# Appendix: Transport across a magnetic field and the long plasma column

**Conventions.** The field $\mathbf B=B\hat{\mathbf z}$ is uniform and static, with $B\ge 0$. Each species has density $n$, mass $m$, charge $se$ with $s=-1$ for electrons and $s=+1$ for ions, and a uniform temperature written as a voltage, $\Theta=k_BT/e$. The neutral gas is at rest and exerts the drag $-m\nu\mathbf u$ per particle, where $\nu$ is a constant momentum-loss frequency and $\mathbf u$ the mean velocity. Inertia, viscosity, electron–ion collisions and the momentum taken up by newly ionised particles are dropped. The unmagnetised coefficients and the Hall parameter are

$$\mu=\frac{e}{m\nu},\qquad D=\mu\Theta,\qquad \beta=\frac{\omega_c}{\nu}=\frac{eB}{m\nu}=\mu B .$$

All mobilities are positive; the sign of the charge is carried by $s$. Subscripts $e$ and $i$ denote electrons and ions.

## Problem 1. Mobility and Hall drift

A uniform species is driven by $\mathbf E=E\hat{\mathbf x}$. Find its velocity along and across the electric field.

**Solution.** The force balance $0=se(\mathbf E+\mathbf u\times\mathbf B)-m\nu\mathbf u$, divided by $m\nu$, has the components

$$u_x-s\beta u_y=s\mu E,\qquad u_y+s\beta u_x=0 .$$

The second equation gives $u_y=-s\beta u_x$. Inserting this in the first, with $s^2=1$, gives $(1+\beta^2)u_x=s\mu E$. Hence

$$u_x=s\mu_\perp E,\qquad u_y=-\mu_HE,\qquad \mu_\perp=\frac{\mu}{1+\beta^2},\qquad \mu_H=\beta\mu_\perp .$$

The sign $s$ has dropped out of $u_y$: both species drift along $\mathbf E\times\mathbf B$, which points along $-\hat{\mathbf y}$. The Hall speed is

$$\mu_HE=\frac{E}{B}\,\frac{\beta^2}{1+\beta^2},$$

and it tends to $E/B$ for $\beta\to\infty$. At fixed $\mu$ and $E$, $\mu_H=\mu\beta/(1+\beta^2)$ has its maximum $\mu/2$ at $\beta=1$.

## Problem 2. Diffusion across the field

Find the diffusion coefficient perpendicular to $\mathbf B$ from the force balance, and confirm it from the decay of the velocity correlation.

**Solution.** The pressure force per particle is $-e\Theta\nabla n/n$. For a gradient along $x$ and no electric field it replaces $s\mu E$ in Problem 1 by $-D\,(dn/dx)/n$. The same elimination gives

$$nu_x=-D_\perp\frac{dn}{dx},\qquad D_\perp=\frac{D}{1+\beta^2}.$$

For the second route, take a Maxwellian species, for which $\langle v_x^2\rangle=e\Theta/m$. Let the mean velocity of particles that start with a given velocity rotate at $\omega_c$ and decay as $e^{-\nu t}$. The diffusion coefficient is the time integral of the velocity correlation:

$$D_\perp=\frac{e\Theta}{m}\int_0^\infty e^{-\nu t}\cos\omega_ct\,dt=\frac{e\Theta}{m}\,\frac{\nu}{\nu^2+\omega_c^2}=\frac{D}{1+\beta^2}.$$

Since $\mu$ and $D$ are divided by the same factor, $D_\perp/\mu_\perp=\Theta$ still holds.

## Problem 3. Ambipolar diffusion in an infinitely long column

An axisymmetric, steady column of electrons and one kind of singly charged positive ion is uniform along $z$. It is quasineutral, $n_e=n_i=n(r)$, and ionisation creates the charges in pairs. Find the radial flux and the radial electric field.

**Solution.** Both species obey $r^{-1}d(r\Gamma)/dr=S$ with the same source $S$. Both fluxes vanish on the axis, so they are equal at every radius, and so are the radial velocities $u$. A static, axisymmetric electric field that is regular on the axis has no azimuthal component, and the density has no azimuthal gradient. The results of Problems 1 and 2 therefore apply with $x\to r$. With $g=-d\ln n/dr$,

$$u=\mu_{\perp e}(-E_r+\Theta_eg),\qquad u=\mu_{\perp i}(E_r+\Theta_ig).$$

Divide each equation by its mobility and add, so that $E_r$ cancels:

$$u\left[\frac{1+\mu_e^2B^2}{\mu_e}+\frac{1+\mu_i^2B^2}{\mu_i}\right]=(\Theta_e+\Theta_i)\,g .$$

The bracket equals $(\mu_e+\mu_i)(1+\mu_e\mu_iB^2)/(\mu_e\mu_i)$. Thus $\Gamma=nu=-D_{\perp a}\,dn/dr$ with

$$\boxed{D_{\perp a}=\frac{D_a}{1+\mu_e\mu_iB^2}},\qquad D_a=\frac{\mu_e\mu_i(\Theta_e+\Theta_i)}{\mu_e+\mu_i}=\frac{\mu_iD_e+\mu_eD_i}{\mu_e+\mu_i}.$$

No assumption about the ratio of the mobilities has entered. The field governs the ambipolar flux through the product $\beta_e\beta_i$, not through $\beta_e^2$.

Equating the two expressions for $u$ gives the electric field:

$$E_r=\Lambda g,\qquad \Lambda=\frac{D_{\perp e}-D_{\perp i}}{\mu_{\perp e}+\mu_{\perp i}} .$$

The potential is then $\phi=\Lambda\ln n+\text{const}$. The azimuthal balance of Problem 1 gives $u_{\theta e}=\beta_eu$ and $u_{\theta i}=-\beta_iu$.

## Problem 4. Reversal of the radial field

The density falls outwards, so $g>0$. Find the magnetic field at which $E_r$ changes sign.

**Solution.** The denominator of $\Lambda$ is positive, so $E_r$ points outwards for $D_{\perp e}>D_{\perp i}$ and inwards for $D_{\perp e}<D_{\perp i}$. Put $X=\mu_e\mu_iB^2$ and multiply numerator and denominator of $\Lambda$ by $(1+\beta_e^2)(1+\beta_i^2)$:

$$\Lambda=\frac{\mu_e\Theta_e-\mu_i\Theta_i-X(\mu_e\Theta_i-\mu_i\Theta_e)}{(\mu_e+\mu_i)(1+X)} .$$

Let $\mu_e\Theta_e>\mu_i\Theta_i$, so that the field points outwards at $B=0$. If also $\mu_e\Theta_i>\mu_i\Theta_e$, the numerator falls linearly with $X$ and has one zero, at

$$\mu_e\mu_iB_*^2=\frac{\mu_e\Theta_e-\mu_i\Theta_i}{\mu_e\Theta_i-\mu_i\Theta_e}.$$

For $\mu_e/\mu_i\to\infty$ at fixed temperatures the right-hand side tends to $\Theta_e/\Theta_i$. At $B_*$ the electric field vanishes and each species diffuses freely with the same coefficient, $D_{\perp a}=D_{\perp e}=D_{\perp i}$.

## Problem 5. An oxygen helicon column

A helicon column in O₂ has a gas pressure of 10 mTorr and an axial field of 0.01 T. Find its radial diffusion coefficient, the direction of its radial electric field and the ionisation frequency that sustains it.

**Model.** The column is infinitely long and contains electrons and O₂⁺ ions of mass 32 amu; negative ions and the forces of the wave are left out. The following parameters are assumed:

- gas temperature 400 K and column radius $R=$ 5 cm;
- $\Theta_e=$ 3 V and $\Theta_i=$ 0.1 V;
- momentum-loss rate coefficients $K_e=$ 5 × 10⁻⁸ cm³/s and $K_i=$ 10⁻⁹ cm³/s, with $\nu=n_gK$;
- density zero at $r=R$, and an ionisation source $S=\nu_{iz}n$ with uniform $\nu_{iz}$.

**Solution.** The ideal-gas law gives $n_g=p/(k_BT_g)=$ 2.41 × 10¹⁴ cm⁻³. The coefficients follow in turn:

| Quantity | Electrons | Ions |
|---|---|---|
| $\nu$ (s⁻¹) | 1.21 × 10⁷ | 2.41 × 10⁵ |
| $\mu$ (m² V⁻¹ s⁻¹) | 1.46 × 10⁴ | 12.5 |
| $\beta$ | 146 | 0.125 |

The electrons are magnetised, $\beta_e>1$, and the ions are not, $\beta_i<1$. The product is $X=\beta_e\beta_i=$ 18.2, so the field lowers the ambipolar coefficient by the factor $1+X=$ 19.2. The next table compares the given field with zero field and with twice the given field.

| $B$ (T) | $D_{\perp e}$ (m²/s) | $D_{\perp i}$ (m²/s) | $D_{\perp a}$ (m²/s) | $\Lambda$ (V) |
|---|---|---|---|---|
| 0 | 4.37 × 10⁴ | 1.25 | 38.7 | 3.00 |
| 0.01 | 2.06 | 1.23 | 2.01 | 0.0638 |
| 0.0200 | 0.515 | 1.18 | 0.524 | −0.0554 |

At the given field $D_{\perp e}$ still exceeds $D_{\perp i}$, and $E_r$ points outwards. From the axis to the radius where the density has halved, the potential falls by $\Lambda\ln 2=$ 0.0443 V, against 2.08 V without the magnetic field. Problem 4 puts the reversal at $B_*=$ 0.0130 T, between the last two rows of the table; at twice the given field $E_r$ points inwards.

All three curves cross at the single field $B_*$ when $D_{\perp e}$, $D_{\perp i}$ and $D_{\perp a}$ are plotted against $B$, with the gas pressure held at 10 mTorr, $\Theta_e$ at 3 V, $\Theta_i$ at 0.1 V and the other model parameters unchanged. On either side of the crossing $D_{\perp a}$ lies between the coefficients of the two species, with the electrons diffusing faster below $B_*$ and the ions above it.

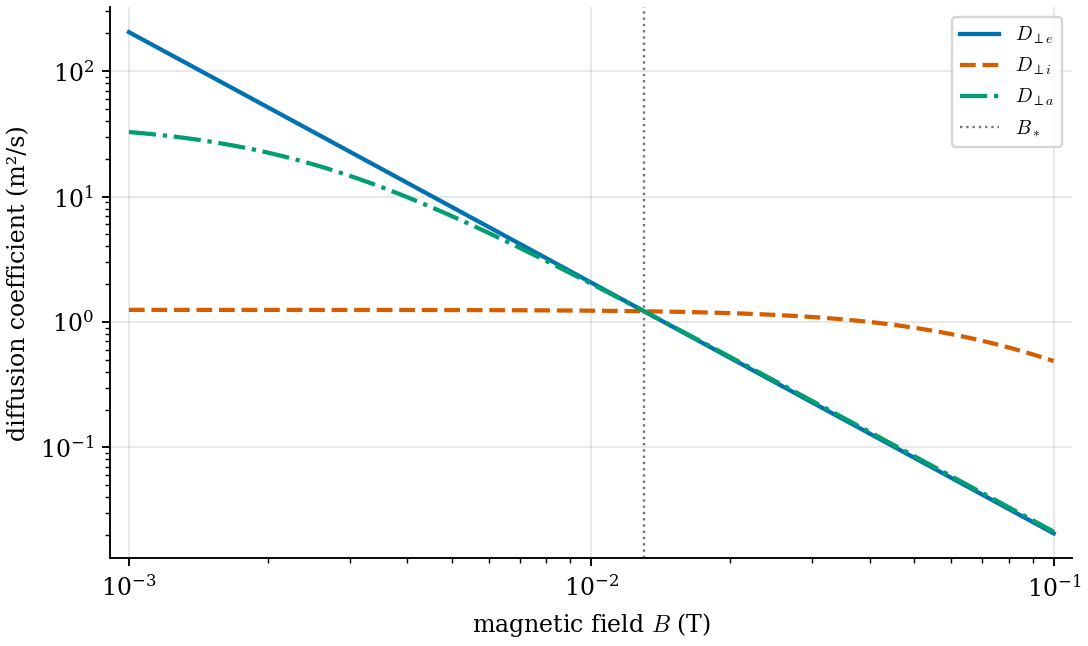

For the particle balance, insert $\Gamma=-D_{\perp a}\,dn/dr$ in the continuity equation:

$$\frac1r\frac{d}{dr}\left(r\frac{dn}{dr}\right)+\frac{\nu_{iz}}{D_{\perp a}}\,n=0 .$$

The solution that is regular on the axis, positive inside the column and zero at $R$ is $n=n_0J_0(j_{01}r/R)$, where $j_{01}=$ 2.405 is the first zero of the Bessel function $J_0$. Therefore

$$\nu_{iz}=D_{\perp a}\left(\frac{j_{01}}{R}\right)^2 .$$

This is 4660 s⁻¹ for the model column at the given field, compared with 8.95 × 10⁴ s⁻¹ for the same parameters at $B=0$. The required ionisation frequency falls by the same factor $1+\mu_e\mu_iB^2$ as the ambipolar diffusion coefficient.